Dear colleague,

A Hall coefficient and a conductivity, measured on two sintered copper compacts of different porosity, determine both porosities and the transport coefficients of the pore-free metal. No density measurement enters. A third compact tests the model.

THE READINGS

The values below are made up for this exercise and rounded as data are. The compacts come from one powder and one sintering cycle. I take this to mean that their metal has one conductivity σ₀ and one Hall coefficient R₀, and that they differ in pore volume. The field is B = 1 T along z, R is defined by E_y = R B j_x at j_y = 0, and all readings of R have the same sign. From here on R and R₀ stand for magnitudes.

Compact 1: σ₁ = 4.48 × 10⁷ S/m, R₁ = 5.50 × 10⁻¹¹ m³/C
Compact 2: σ₂ = 1.52 × 10⁷ S/m, R₂ = 7.95 × 10⁻¹¹ m³/C
Compact 3: σ₃ = 3.05 × 10⁷ S/m, R₃ = 6.49 × 10⁻¹¹ m³/C

The independent standard uncertainties are u = 0.5 % for each R and v = 0.5 % for each σ, rounding included. Two calibration uncertainties are common to all compacts: β = 1 % in R from the magnetic field, and λ = 0.5 % in σ from the probe distance.

THE MODEL

To first order in B, write the conductivity tensor as T = σ1 + ηJ, where J has the elements J_xy = 1, J_yx = −1 and zeros elsewhere. Setting j_y = 0 gives R = η/(σ²B). Metal regions have (σ₀, η₀), pores have (0, 0), and the effective medium has (σ, η). Each region, metal or pore, is treated as a sphere embedded in the effective medium, with far field E₀.

Outside the sphere the potential obeys Laplace's equation, because the antisymmetric J drops out of ∇·(T∇φ). A uniform inner field E_in and an outer dipole field satisfy the boundary conditions. Continuity of the potential fixes the dipole, and continuity of the normal current then gives

(T_i − T)E_in = 3σ(E₀ − E_in).

Self-consistency demands that the volume average of E_in be E₀. The average of the left side then vanishes, so the mean current is TE₀, as it must be. Hence

⟨[1 + (T_i − T)/(3σ)]⁻¹⟩ = 1.

At B = 0, with pore fraction p, this reads

(1 − p)·3σ/(σ₀ + 2σ) + 3p/2 = 1, so x ≡ σ/σ₀ = 1 − 3p/2 for p < 2/3.

The part linear in B reads

(1 − p)(η₀ − η)/(σ₀ + 2σ)² = pη/(2σ)².

Inserting 1 − p = (1 + 2x)/3 and p = 2(1 − x)/3 gives η/η₀ = 2x²/(1 + x). Division by x² yields

R/R₀ = 2/(1 + x) = 4/(4 − 3p).

The Hall mobility μ = Rσ therefore follows μ/μ₀ = 2x/(1 + x) = 2(2 − 3p)/(4 − 3p).

THE INVERSION

The porosity drops out when the Hall result is written as

2R₀ = R(1 + σ/σ₀).

Equating the right sides for compacts 1 and 2 gives

σ₀ = (R₁σ₁ − R₂σ₂)/(R₂ − R₁), R₀ = R₁(1 + σ₁/σ₀)/2, p_i = (2/3)(1 − σ_i/σ₀).

HOW THE ERRORS CARRY THROUGH

Let ρ_i and τ_i be the small relative errors of R_i and σ_i. Define q_i = x_i/(1 + x_i), g_i = ρ_i + q_iτ_i and Q = q₁ − q₂. The logarithmic differential of 2R₀ = R_i(1 + σ_i/σ₀) is

δR₀/R₀ = g_i − q_i δσ₀/σ₀, for i = 1 and 2.

These are two linear equations with the solution

δσ₀/σ₀ = (g₁ − g₂)/Q,
δR₀/R₀ = (q₁g₂ − q₂g₁)/Q.

Their sum is the relative error of μ₀ = R₀σ₀:

δμ₀/μ₀ = [(1 − q₂)g₁ − (1 − q₁)g₂]/Q.

For the porosities, δp_i = (2/3)x_i(δσ₀/σ₀ − τ_i), which becomes

δp₁ = (2x₁/3)[ρ₁ − ρ₂ + q₂(τ₁ − τ₂)]/Q,
δp₂ = (2x₂/3)[ρ₁ − ρ₂ + q₁(τ₁ − τ₂)]/Q.

A common factor in R cancels in σ₀ and passes unchanged into R₀. A common factor in σ passes into σ₀ and cancels in R₀. Both cancel in the porosities. With G_i² = u² + q_i²v², adding independent errors in quadrature gives the standard uncertainties

σ₀, relative: √[(G₁² + G₂²)/Q² + λ²]
R₀, relative: √[(q₂²G₁² + q₁²G₂²)/Q² + β²]
μ₀, relative: √{[(1 − q₂)²G₁² + (1 − q₁)²G₂²]/Q² + β² + λ²}
p₁, absolute: (2√2/3)x₁G₂/Q
p₂, absolute: (2√2/3)x₂G₁/Q

Here 1/Q = 4.21. This is the factor by which a relative error in R₁/R₂ is magnified in σ₀. Since Q = q₁ − q₂ and q rises with x, a denser compact 1 or a more porous compact 2 lowers it.

WHAT YOUR COMPACTS SAY

σ₀ = 5.12 × 10⁷ S/m, with relative uncertainty 3.2 %
R₀ = 5.15 × 10⁻¹¹ m³/C, with relative uncertainty 1.5 %
μ₀ = 26.4 cm²/(V s), with relative uncertainty 2.4 %
p₁ = 0.084 ± 0.018
p₂ = 0.469 ± 0.006

Both porosities lie below 2/3, as the solution requires. The expansion parameter is η₀/σ₀ = μ₀B = 0.0026, which is below 1/100.

THE THIRD COMPACT

Two compacts fix the two metal parameters and leave nothing over for a test. The third supplies one. The model makes 1/R linear in σ, so compacts 1 and 2 predict

1/R_pred = (1 − t)/R₁ + t/R₂, t = (σ₁ − σ₃)/(σ₁ − σ₂).

The prediction is 6.46 × 10⁻¹¹ m³/C, and ln(R₃/R_pred) = 0.0043. With c₁ = (1 − t)R_pred/R₁ and c₂ = tR_pred/R₂, the first-order error of this logarithm is g₃ − c₁g₁ − c₂g₂. Its standard uncertainty is therefore

√(G₃² + c₁²G₁² + c₂²G₂²) = 0.0066.

Common calibration factors cancel here too. The deviation is smaller than one standard uncertainty, so the third compact is consistent with spherical pores.

The same data speak against one other pore shape. For cylindrical pores parallel to B, with the current normal to B, the 3σ in the self-consistency condition becomes 2σ. The zero-field part then gives x = 1 − 2p, and the linear part gives η/η₀ = x². Hence R = R₀ at every p < 1/2, and compacts 1 and 2 should show equal Hall coefficients. Your readings give ln(R₂/R₁) = 0.368, which is 52 times its standard uncertainty √2 u. Under the premise of a common R₀, that pore geometry is ruled out for this pair.

The curve for spherical pores falls towards the level line for cylindrical pores as the conductivity rises. Both show R against σ, with σ₀ = 5.12 × 10⁷ S/m and R₀ = 5.15 × 10⁻¹¹ m³/C held fixed at the values found from compacts 1 and 2. The spherical curve passes through these two compacts by construction, and the third, which was not used to draw it, lies close to it as well.

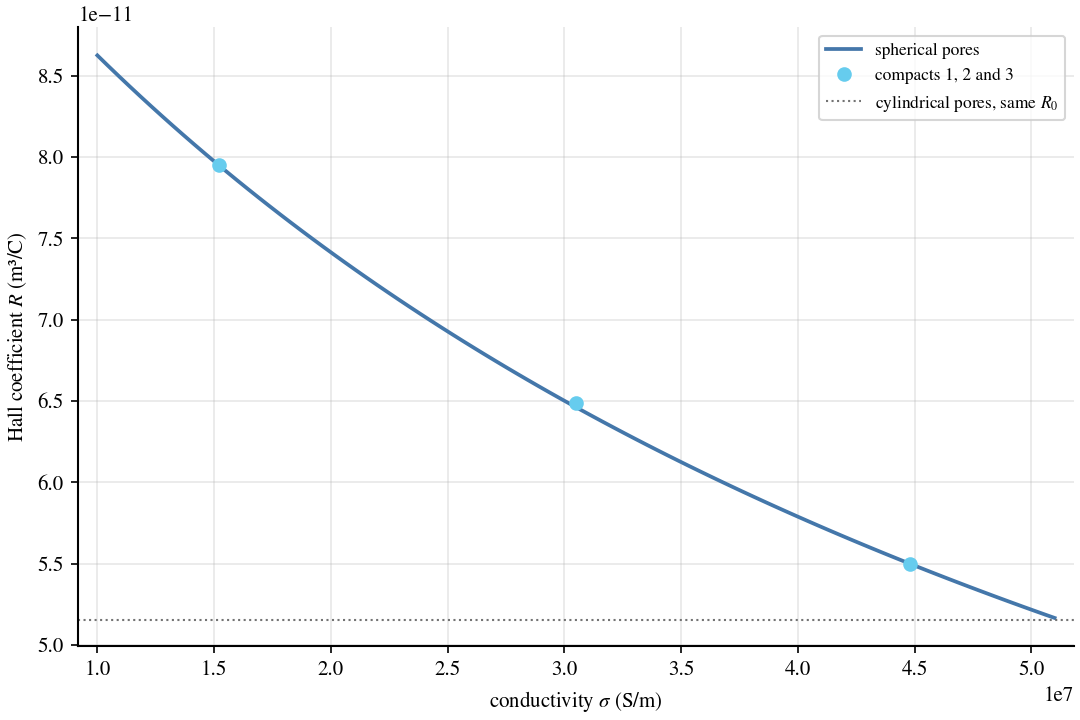

